# Finite voltage swing in drive-level profiling of a-Si:H

The drive-level density of a barrier is obtained from the term of the capacitance that is linear in the voltage swing. This page drops the assumption that the swing is small enough for the linear term to suffice. The first correction raises the apparent density by a fraction equal to twice the fractional drop of the capacitance. For the model junction below, at a swing of 0.2 V, the full correction is 7.89 % at 10 Hz and 10.8 % at 1000 Hz.

## Model and conventions

An intrinsic, weakly n-type a-Si:H film fills $x>0$, and p+ crystalline Si fills $x<0$.

- $e>0$ is the elementary charge, $\varepsilon$ the permittivity of the film, $A$ the area and $g$ the density of gap states per volume and energy.
- $E_c$ and $E_F$ are the conduction band edge and the Fermi level in the neutral bulk of the film. The upward band bending $\psi(x)$ is an energy that vanishes there.
- The bending at the interface is $\psi(0)=eV_b$ at the start of each swing. The applied voltage then raises it to $e(V_b+\delta V)$ and brings it back. So $\delta V$ is the peak-to-peak swing, and its starting point stays fixed when $\delta V$ is varied.
- $C$ is the charge moved per swing, divided by $\delta V$. $C_0$ is its limit for $\delta V\to0$.

The premises are:

1. The film is uniform and thick enough to be treated as semi-infinite. The p+ side takes up no voltage.
2. Occupation changes in a sharp step. At angular frequency $\omega=2\pi f$, states less than $E_\omega=kT\ln(\nu/\omega)$ below the local band edge follow the swing, where $\nu$ is the attempt frequency. Deeper states keep the occupation they have in the steady state at $V_b$.
3. Free carriers contribute no space charge, and they redistribute fast compared with the swing.
4. $E_\omega>E_c-E_F$ and $eV_b>E_\omega-E_c+E_F$.

These premises are kept for every swing considered here.

## The small-swing result

A state at the Fermi level lies $E_c-E_F+\psi(x)$ below the local band edge. It can follow the swing where $\psi$ is below

$$\psi_1=E_\omega-E_c+E_F .$$

The edge of the responding region is the plane $x_1$ with $\psi(x_1)=\psi_1$. The charge density at this edge is $\rho_1=eN$, with

$$N=\int_{E_c-E_\omega}^{E_F} g(E)\,dE .$$

For constant $g$ the charge density is $eg\psi$, and Poisson's equation reads $\psi''=\psi/L_0^2$ with $L_0=\sqrt{\varepsilon/(e^2g)}$. The solution that decays into the film is $\psi=eV_b\exp(-x/L_0)$. It gives

$$x_1=L_0\ln\frac{eV_b}{\psi_1},\qquad \frac{C_0}{A}=\frac{\varepsilon}{x_1+L_0}.$$

The capacitance follows from the section "The full swing" as the limit of a vanishing swing. The drive-level relation belongs to the expansion $C=C_0+C_1\,\delta V+\dots$:

$$-\frac{C_0^3}{2e\varepsilon A^2C_1}=N .$$

## Where the small swing enters

The relation contains the initial slope $C_1$. Two readings, $C_0$ and $C$ at a finite $\delta V$, give the slope of a chord instead. Replacing $C_1$ by $(C-C_0)/\delta V$ defines the apparent density

$$N_{\rm app}=\frac{C_0^3\,\delta V}{2e\varepsilon A^2\,(C_0-C)} .$$

The replacement discards every term of $C$ beyond the linear one. To find what this costs, the charge must be followed through the whole swing.

## The full swing

Let the edge move from $x_1$ to $x_1+s$. Beyond the new edge, Poisson's equation and the boundary conditions are the same as before, so the profile there is a shifted copy of the old one. At the new edge the bending is again $\psi_1$, and the field has its old magnitude $F_1=-\psi'(x_1)/e$, with the derivative taken at the start of the swing.

Between $x_1$ and $x_1+s$, all states down to the cutoff have emptied and the deeper ones have not. The charge density there is $\rho_1$. Going back from the new edge towards the interface, two contributions to the voltage appear:

- Across the swept layer the voltage is $F_1s+\rho_1s^2/(2\varepsilon)$, and the field magnitude grows by $\rho_1s/\varepsilon$.
- Between $x_1$ and the interface the charge is frozen. The extra field adds the voltage $\rho_1s\,x_1/\varepsilon$.

Their sum is the swing:

$$\delta V=\frac{\rho_1s}{\varepsilon}\left(D_0+\frac s2\right),\qquad D_0=x_1+\frac{\varepsilon F_1}{\rho_1}.$$

By Gauss's law, the larger field at the interface corresponds to a moved charge $A\rho_1s$. Therefore

$$C=\frac{\varepsilon A}{D_0+s/2},\qquad C_0=\frac{\varepsilon A}{D_0}.$$

For constant $g$, $F_1=\psi_1/(eL_0)$ and $\rho_1=eg\psi_1$. Then $\varepsilon F_1/\rho_1=L_0$, which confirms the capacitance stated above. The steps that follow do not need a constant $g$.

## The first correction

Introduce the dimensionless swing

$$\eta=\frac{\varepsilon\,\delta V}{eND_0^2}$$

and the ratio $q=C_0/C=1+s/(2D_0)$. The equation for $\delta V$ becomes $\eta=2q(q-1)$. Its root with $q\ge1$ is

$$q=\frac{1+\sqrt{1+2\eta}}{2}.$$

Expanding $1/q$ gives

$$\frac{C}{C_0}=1-\frac{\eta}{2}+\frac{\eta^2}{2}-\dots$$

The linear term reproduces the drive-level relation. The quadratic term is the first one that the chord gets wrong. Inserting $C$ into the apparent density gives

$$\frac{N_{\rm app}}{N}=\frac{\eta/2}{1-1/q}=q^2=1+\eta+\dots$$

The apparent density is too large, and to first order the relative error is $\eta$. Since $\eta\approx2(C_0-C)/C_0$ to the same order, the two readings themselves show its size.

Because $q=C_0/C$, the correction can also be undone without an expansion:

$$N=N_{\rm app}\left(\frac{C}{C_0}\right)^2=\frac{C_0\,C^2\,\delta V}{2e\varepsilon A^2\,(C_0-C)} .$$

Under the premises above, this formula holds for any swing.

## Size in the a-Si:H junction

The conditions are a temperature of 400 K, frequencies from 10 Hz to 1000 Hz and a swing of 0.2 V. The film is a model with these assumed parameters:

| assumed parameter | value |
|---|---|
| attempt frequency $\nu$ | 10¹³ s⁻¹ |
| relative permittivity | 12 |
| density of states $g$, constant | 10¹⁶ cm⁻³ eV⁻¹ |
| $E_c-E_F$ | 0.6 eV |
| $V_b$ at the start of the swing | 2 V |

They give $L_0=$ 0.258 µm. The other quantities depend on the frequency:

| quantity | 10 Hz | 100 Hz | 1000 Hz |
|---|---|---|---|
| $E_\omega$ (eV) | 0.889 | 0.810 | 0.730 |
| $x_1$ (µm) | 0.498 | 0.581 | 0.703 |
| $C_0/A$ (nF/cm²) | 14.1 | 12.7 | 11.1 |
| $N$ (cm⁻³) | 2.89 × 10¹⁵ | 2.10 × 10¹⁵ | 1.30 × 10¹⁵ |
| first correction $\eta$ (%) | 8.04 | 9.00 | 11.0 |
| full correction $q^2-1$ (%) | 7.89 | 8.81 | 10.8 |

The relative correction grows with frequency. For constant $g$,

$$\eta=\frac{e\,\delta V}{\psi_1\left[1+\ln(eV_b/\psi_1)\right]^2},$$

and the denominator increases with $\psi_1$ as long as $\ln(eV_b/\psi_1)>1$. This condition holds at all three frequencies. A higher frequency lowers $\psi_1$ and so raises $\eta$.

The absolute error behaves the other way. To first order it is

$$N_{\rm app}-N\approx\frac{\varepsilon\,\delta V}{eD_0^2}=\frac{C_0^2\,\delta V}{e\varepsilon A^2},$$

which falls from 2.32 × 10¹⁴ cm⁻³ at 10 Hz to 1.44 × 10¹⁴ cm⁻³ at 1000 Hz, because $D_0$ is larger at the higher frequency.

## Effect on the density of states

Two drive-level densities at different frequencies give the mean density of states between the two cutoffs, as the difference in $N$ divided by the difference in $E_\omega$. With the uncorrected densities at 10 Hz and 1000 Hz, the model returns 1.06 × 10¹⁶ cm⁻³ eV⁻¹, which is 5.53 % above the value put in. The relative error is larger for the smaller density, so the relative error of the difference is smaller than that of either density.

## Choosing or removing the swing

**A tolerance on the density.** If $N_{\rm app}$ may exceed $N$ by a fraction $t$, then $q=\sqrt{1+t}$, and the largest permitted swing is

$$\delta V_t=2q(q-1)\,\frac{eND_0^2}{\varepsilon}.$$

For a tolerance of 5 % at 1000 Hz, this is 91.8 mV in the model.

**Two swings.** Let $S(\delta V)=(C-C_0)/\delta V$ be the slope of the chord. The result above means $S=C_1/q^2$. The combination

$$2S(\delta V/2)-S(\delta V)=C_1\left(1-\tfrac58\eta^2+\dots\right)$$

has no error linear in $\eta$. Used in place of $C_1$ at 1000 Hz, with swings of 0.2 V and half that value, it leaves an error of 0.616 % in $N$.

The first correction runs above the full one at 1000 Hz, and the gap between them widens with the swing. The curves show the relative error of the density against $\delta V$ for the model film at 400 K, with $V_b$ fixed at 2 V; for the combination of two swings, $\delta V$ is the larger swing. The combination stays well below the single-swing error at either frequency, but its own error also grows with $\delta V$.

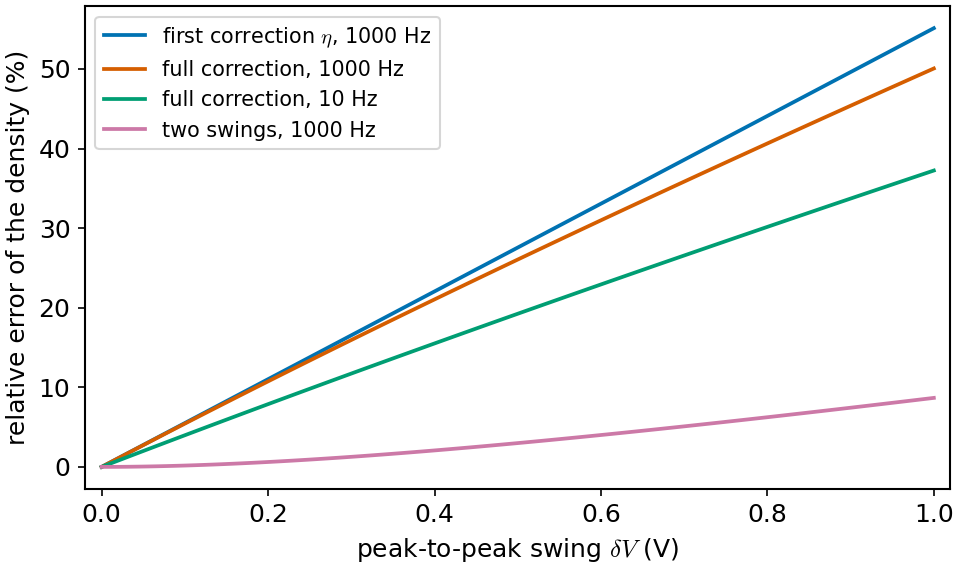

## If the bridge reports the fundamental

A bridge that reads the component of the charge at the drive frequency uses another definition of $C$. Let the voltage above the starting point be $v=\tfrac12\delta V(1-\cos\theta)$, where $\theta$ is the phase. Under the premises above, the charge follows the same curve in both directions:

$$Q(v)=C_0\left(v-\tfrac12\kappa v^2+\tfrac12\kappa^2v^3-\dots\right),\qquad \kappa=\frac{\eta}{\delta V}.$$

Projecting it on $-\cos\theta$ and dividing by the voltage amplitude $\delta V/2$ gives

$$\frac{C_{\rm fund}}{C_0}=1-\frac{\eta}{2}+\frac{15}{32}\eta^2-\dots$$

The slope $C_1$ is unchanged, so the drive-level relation keeps its form. The first correction to the apparent density becomes $\tfrac{15}{16}\eta$, or 10.3 % at 1000 Hz. The closed formula for $N$ was derived for the peak-to-peak definition, so readings of the fundamental call for this first-order correction or for the combination of two swings.